Dear colleague,

Near a minigap of graphene on Ir(111), the division of photoemission intensity between a main band and its replica can be calculated from two energies: the coupling V supplied by the superstructure, and the difference between the two band energies that the superstructure connects. Below I state the model, derive the intensities twice, list what each derivation assumes, and then turn the result into quantities you can extract from a momentum cut.

1. THE MODEL AND THE RESULT

The superstructure has a larger unit cell than graphene. Its potential conserves wave vector up to a reciprocal vector of the supercell. If Q is such a vector, then k and k+Q fold onto the same supercell wave vector, and an eigenstate can contain both. Unfolding means projecting that eigenstate back onto the Bloch states of the primitive graphene cell. The unfolded weight of eigenstate n at k is

W_n(k) = |⟨k|n⟩|²,

where |k⟩ is the normalised primitive Bloch state in the band considered.

I keep one state at k, with energy ε, and one at k+Q, with energy ε′. They are orthonormal, and V = ⟨k|H|k+Q⟩ is not zero. Define

m = (ε + ε′)/2,
ξ = (ε − ε′)/2,
Δ = ε − ε′ = 2ξ,
S = √(ξ² + |V|²), with the positive root.

The result is

E± = m ± S,
W±(k) = (1 ± ξ/S)/2.

At the crossing of the uncoupled bands, ξ = 0, both weights are 1/2 and the splitting is 2|V|. Away from it, the branch with the smaller weight at k is the shadow band. Its weight is

w = (1 − |ξ|/S)/2,

which approaches |V|²/Δ² as |V|/|Δ| goes to zero.

Here is how the two-state problem arises for a replica cone. Measure the wave vector q from one corner K of the graphene zone and the energy from the Dirac point. Let x point along Q, and choose the sublattice phases so that the cone Hamiltonian is ħv(q_x σ_x + q_y σ_y), where the Pauli matrices act on the sublattices A and B. The iridium surface enters this model through a periodic potential acting on the carbon layer. I retain one harmonic of it, with opposite signs on the two sublattices: +2U cos(Q·r) on A and −2U cos(Q·r) on B, with U > 0. Its matrix element between q and q+Q is Uσ_z. I retain these two wave vectors and drop all others, including those in the other valley.

Take a cut along Q through the midpoint between the main apex at q = 0 and the replica apex at q = −Q:

q_x = −Q/2 + p, q_y = 0, with |p| < Q/2.

In the lower cone the two energies are

ε = −ħv(Q/2 − p),
ε′ = −ħv(Q/2 + p).

Hence m = −ħvQ/2 is constant along the cut, and ξ = ħvp.

On this cut the cone Hamiltonian contains σ_x alone. The lower state at k has q_x < 0 and therefore σ_x = +1. The lower state at k+Q has a positive x component and therefore σ_x = −1. The matrix σ_z reverses σ_x, so the harmonic couples these two lower states with strength U. It does not couple a lower state at one of the wave vectors to an upper state at the other, because those two have the same σ_x. The four-state problem therefore splits into two pairs, and the lower pair is the two-state problem above with |V| = U at every p on the cut.

The sublattice sign matters. A harmonic equal on A and B is proportional to the unit matrix and leaves σ_x unchanged. It has no matrix element between the two lower states on this cut, so V = 0 for that pair. In the model, the head-on minigap thus requires a difference between the sublattices.

2. FIRST DERIVATION: THE EIGENVECTORS

In the basis |k⟩, |k+Q⟩ the Hamiltonian is

H = [ m + ξ, V ; V*, m − ξ ],

with the semicolon separating the rows. Subtract the mean energy and square:

(H − m)² = (ξ² + |V|²) 1 = S² 1.

The off-diagonal elements of the square cancel, because ξV − Vξ = 0. The eigenvalues of H − m can therefore be +S or −S. Its trace is zero, so one of each occurs. This gives E± = m ± S.

Now write an eigenstate as c|k⟩ + c′|k+Q⟩. The first row of the eigenvalue equation reads

ξc + Vc′ = ±Sc,

so that

c′ = (±S − ξ)c/V.

Since V is not zero, c cannot vanish: c = 0 would give c′ = 0 as well. The squared ratio of amplitudes is

|c′|²/|c|² = (S ∓ ξ)²/|V|².

The definition of S gives |V|² = (S − ξ)(S + ξ), and therefore

|c′|²/|c|² = (S ∓ ξ)/(S ± ξ).

Normalisation, |c|² + |c′|² = 1, becomes

|c|² [1 + (S ∓ ξ)/(S ± ξ)] = |c|² · 2S/(S ± ξ) = 1.

Hence

W± = |c|² = (S ± ξ)/(2S) = (1 ± ξ/S)/2.

The sign can be read directly. If the state at k lies above the state at k+Q, then ξ > 0 and the upper eigenstate has more than half of its weight at k. If the order is reversed, the lower eigenstate has the larger share.

For the shadow weight, multiply numerator and denominator by S + |ξ|:

w = (S − |ξ|)/(2S) = |V|²/[2S(S + |ξ|)].

When |V|/|ξ| goes to zero, S/|ξ| goes to 1 and the denominator approaches 4ξ² = Δ². This is the stated decay. For ξ ≠ 0 the inequality S > |ξ| also gives w < |V|²/Δ²: the asymptotic formula is an upper bound. Expanding one order further gives

w = |V|²/Δ² − 3|V|⁴/Δ⁴ + …

3. SECOND DERIVATION: REPEATED SCATTERING

This route does not construct an eigenvector. It follows an electron that starts at k and returns to k, and it reads energies and weights from the resulting propagator.

Define, for complex z,

G(z) = ⟨k|(z − H)⁻¹|k⟩.

Without coupling, the propagators of the two states are

g = 1/(z − ε) and g′ = 1/(z − ε′).

Expand G in powers of the coupling. Each scattering event moves the electron from one state to the other, so a return to k takes an even number of events. One round trip contributes the factor |V|²gg′, and the sum over all numbers of round trips is

G = g[1 + |V|²gg′ + (|V|²gg′)² + …].

For |z| large enough that |V|²|gg′| < 1, this geometric series converges to

G = g/(1 − |V|²gg′) = 1/[z − ε − |V|²/(z − ε′)].

Both the matrix element of the resolvent and this expression are rational functions of z. They agree for all large |z|, so they agree wherever they are defined. The term |V|²/(z − ε′) is the self-energy of the state at k caused by excursions to k+Q.

Set ζ = z − m. Then z − ε = ζ − ξ and z − ε′ = ζ + ξ, and

G = (ζ + ξ)/[(ζ − ξ)(ζ + ξ) − |V|²] = (ζ + ξ)/[(ζ − S)(ζ + S)].

The poles lie at ζ = ±S, hence at z = m ± S. On the other hand, inserting a complete set of eigenstates of the Hermitian operator H gives

G(z) = Σ_n |⟨k|n⟩|²/(z − E_n).

The pole positions are the eigenenergies, and the residues are the unfolded weights. The residue at ζ = +S is (S + ξ)/(2S). The residue at ζ = −S is (−S + ξ)/(−2S) = (S − ξ)/(2S). Together,

E± = m ± S and W± = (1 ± ξ/S)/2.

The decay law also follows within this route. Let |V|/|Δ| be small and look at the pole near ε′. Put z = ε′ + δ. The pole condition (z − ε)(z − ε′) = |V|² becomes

(δ − Δ)δ = |V|²,

whose small solution is δ ≈ −|V|²/Δ. The residue of G = (z − ε′)/[(z − ε)(z − ε′) − |V|²] is the numerator divided by the derivative of the denominator, δ/(2δ − Δ). To leading order this is −δ/Δ = |V|²/Δ². The shadow peak is weak because the propagator has a zero at ε′, and the pole is displaced from that zero by a small energy.

To connect G with a spectrum, evaluate it at z = E + iη with η > 0 and define

A(k,E) = −(1/π) Im G(E + iη).

Each pole then becomes a Lorentzian of half width η at half maximum, and its area over all E is W±.

4. WHAT EACH ROUTE ASSUMES

Both routes assume a Hermitian Hamiltonian, two orthonormal states and a nonzero coupling. Neither needs |V| to be small compared with |Δ|, except for the decay law. Neither needs a linear band: the general formulas hold at each k with the values of ε, ε′ and V at that k. The linear cone and the constant |V| belong to the replica-cone model.

The first route assumes that the eigenvectors can be normalised, and it uses both components. In return it gives the relative phase of c and c′, which is needed when both components reach your detector.

The second route assumes convergence of the scattering series at large |z|, analytic continuation of a rational function, and completeness of the eigenstates. It uses the diagonal element at k alone. It gives the weight at k and the peak area, but this element does not contain the phase between the two components.

5. FROM WEIGHTS TO YOUR INTENSITIES

Suppose both states are occupied, and the outgoing electron does not exchange Q with the superstructure. Emission at k then comes from the component c. If the optical matrix element at fixed k is nonzero and the same at both peak energies, it multiplies both peaks equally. The ratio of shadow area to main area is

r = (S − |ξ|)/(S + |ξ|).

Let D = 2S be the peak separation. The product of the two weights is |V|²/(4S²), and with W+ + W− = 1 this gives

|V| = D√r/(1 + r),
|Δ| = D(1 − r)/(1 + r).

One energy distribution curve away from the crossing thus determines the coupling. Take an invented reading: an area ratio of 0.1 and a separation of 0.35 eV. The formulas return |V| = 0.101 eV and |Δ| = 0.286 eV.

The area-weighted mean energy supplies the uncoupled band:

E+W+ + E−W− = m + S(ξ/S) = ε.

The individual peaks are displaced by the coupling, but their centroid at k stays at the uncoupled energy.

On the replica-cone cut there is a further relation. Since m is constant and ξ = ħvp, the slope of either branch is

dE±/dp = ±ħv ξ/S = ħv(2W± − 1).

The weight can therefore be obtained from the dispersion alone:

W± = [1 + (1/ħv) dE±/dp]/2.

At the minigap both slopes vanish and both weights are 1/2. A comparison of this weight with the area fraction tests the premises of the intensity formula and of the cone model together.

If the outgoing electron can exchange Q, the detected amplitude at k is αc + βc′, where α and β describe the direct and diffracted paths. Using the amplitudes from the first derivation, the intensities become

I± = |α|²W± + |β|²(1 − W±) ± Re(α*βV*)/S.

For fixed α and β, as |V|/|Δ| goes to zero, the main intensity approaches |α|² and the shadow intensity approaches |β|². Diffraction thus leaves a constant shadow, while mixing in the initial state gives one that decays as |V|²/Δ². This limit separates the two contributions within the model.

6. A NUMERICAL CUT

The following parameters are assumed, so the numbers belong to the model and are not material data for graphene on Ir(111): a cone velocity v = 10⁶ m/s, a hexagonal superstructure of period L = 2.5 nm, and a harmonic U = 0.1 eV. The shortest reciprocal vectors of the superstructure have length

Q = 4π/(√3 L) = 2.90 nm⁻¹.

The crossing lies at a distance Q/2 = 1.45 nm⁻¹ from K and at an energy of −0.955 eV relative to the Dirac point. The minigap on the cut is 2U = 0.200 eV, because m is constant and S has its minimum U at p = 0.

For positive p, you move from the crossing toward K. The main band is then the upper branch and the shadow is the lower one. For negative p the roles are exchanged. The table gives the offset p, the peak separation D, the shadow weight w from the full formula, and its asymptotic estimate |V|²/Δ²:

p = 0.1 nm⁻¹: D = 0.239 eV, w = 0.225, estimate 0.577
p = 0.2 nm⁻¹: D = 0.331 eV, w = 0.102, estimate 0.144
p = 0.5 nm⁻¹: D = 0.688 eV, w = 0.0216, estimate 0.0231
p = 1.0 nm⁻¹: D = 1.33 eV, w = 0.00567, estimate 0.00577

In the first row the estimate exceeds 1/2, the largest value a shadow weight can take. In the last row it exceeds the full result by 1.7 percent. Close to the minigap you should therefore fit the full expression.

The plot below shows the shadow weight w and its estimate |V|²/Δ² against the offset p toward K, with v = 10⁶ m/s and U = 0.1 eV held fixed. Toward the crossing the full weight stays below 1/2, while the estimate rises through that limit. At large offsets the two curves merge, with the estimate always on the upper side.

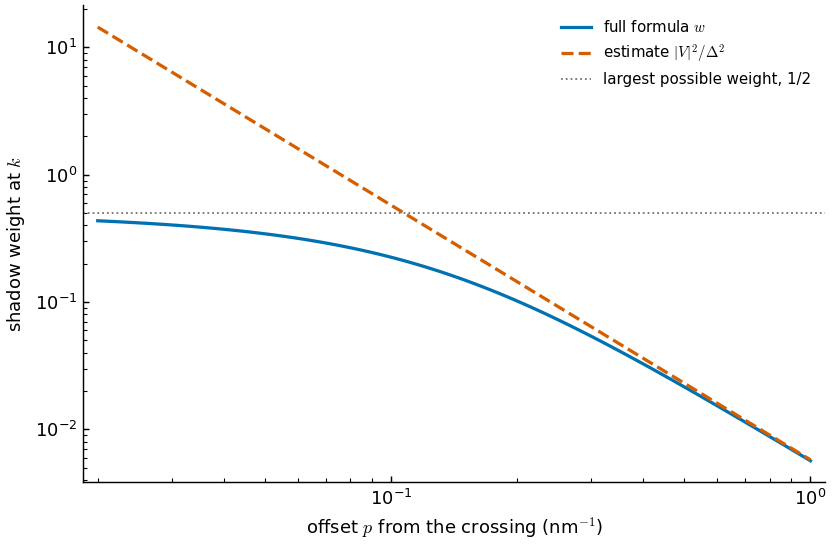

The momentum width of the visible replica follows from the same formula. A shadow weight of 1/10 requires |ξ|/S = 4/5, hence |ξ| = 4|V|/3. On the cut this occurs at

|p| = 4U/(3ħv) = 0.203 nm⁻¹.

A stronger coupling widens this interval in proportion to U, while the weight at its centre stays at 1/2.

You can also integrate the shadow weight over a momentum window from −P to P, with P < Q/2. Substituting ξ = ħvp gives

∫ w dp = P + U/(ħv) − √[P² + (U/ħv)²].

For P = 1.0 nm⁻¹ the integral is 0.140 nm⁻¹. Divide the shadow area by the total area of both peaks at each p before integrating; the common optical factor then cancels. With P and v known, the integral determines U, because its derivative with respect to U/(ħv) is positive:

1 − (U/ħv)/√[P² + (U/ħv)²] > 0.

This gives you three ways to obtain the coupling from the same cut: the splitting at the crossing, the separation and area ratio at one offset, and the integrated shadow weight. Under the stated premises they must return the same U.